# Four magnon energies from one starting point

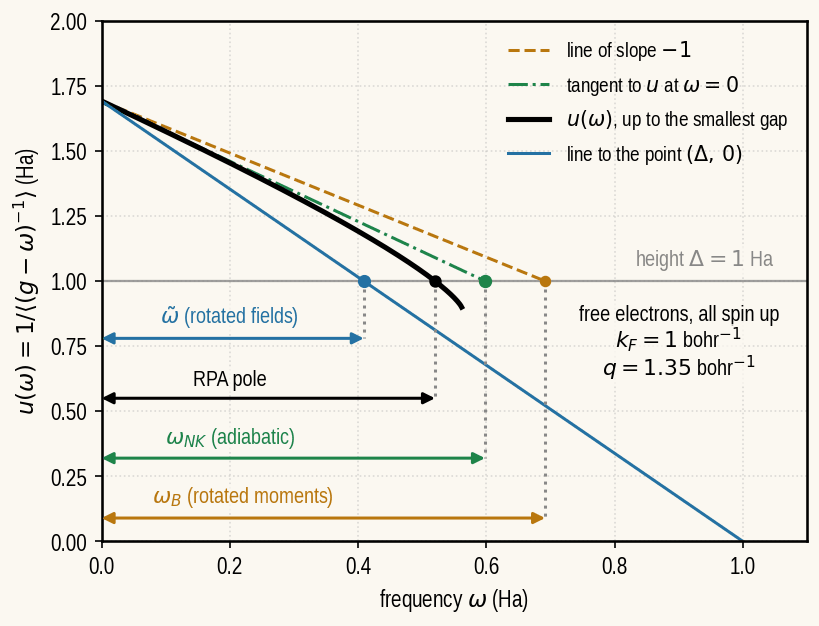

The model is a fully spin-polarized free-electron gas with an imposed exchange splitting $\Delta=1$ Ha, not a real metal. Flipping a spin while adding wavevector $q$ costs a gap $g$. The brackets in $u$ average over the occupied electrons.

## Reading the crossings

**1. Which estimate comes closest to the model's magnon?**

The magnon is the RPA pole, where the black curve meets height $\Delta$: about 0.52 Ha. Green misses by +0.08, blue by −0.11 and orange by +0.17 Ha. The black curve continues to the smallest gap, near 0.56 Ha, so the pole lies just below the spin-flip continuum and the mode is undamped in this model.

**2. Why is blue so much lower than orange?**

Blue turns the exchange fields by a small angle and assumes that the moments follow. They turn by only $\Delta/u(0)\approx1/1.69=0.59$ of that angle. Orange holds the moments themselves at the full angle, which costs more energy. The crossings show the same factor: $0.41/0.69\approx0.59$.

## Reading the slopes

**3. Orange has the right energy for tilted moments. Why does it still overshoot?**

A frequency is energy divided by spin lost, and orange counts the loss of a rigid moment. Green counts the loss of the actual orbitals, which is larger by the steepness of its line: a drop of 0.69 over 0.60 Ha, or about 1.15. This factor is 1 only if all gaps are equal. Their spread also bends the black curve downward, so the pole comes earlier still.

**4. Is blue then a safe lower bound?**

No. Blue's steepness, $u(0)/\Delta\approx1.69$, is fixed by the starting height, while green's depends on the spread of gaps. If green were the steeper, it would reach height $\Delta$ before blue, and the black curve, lying below its tangent, earlier again. The pole would then sit left of blue. Blue is low here because 1.15 is well below 1.69, and the black curve bends too little to make up the difference.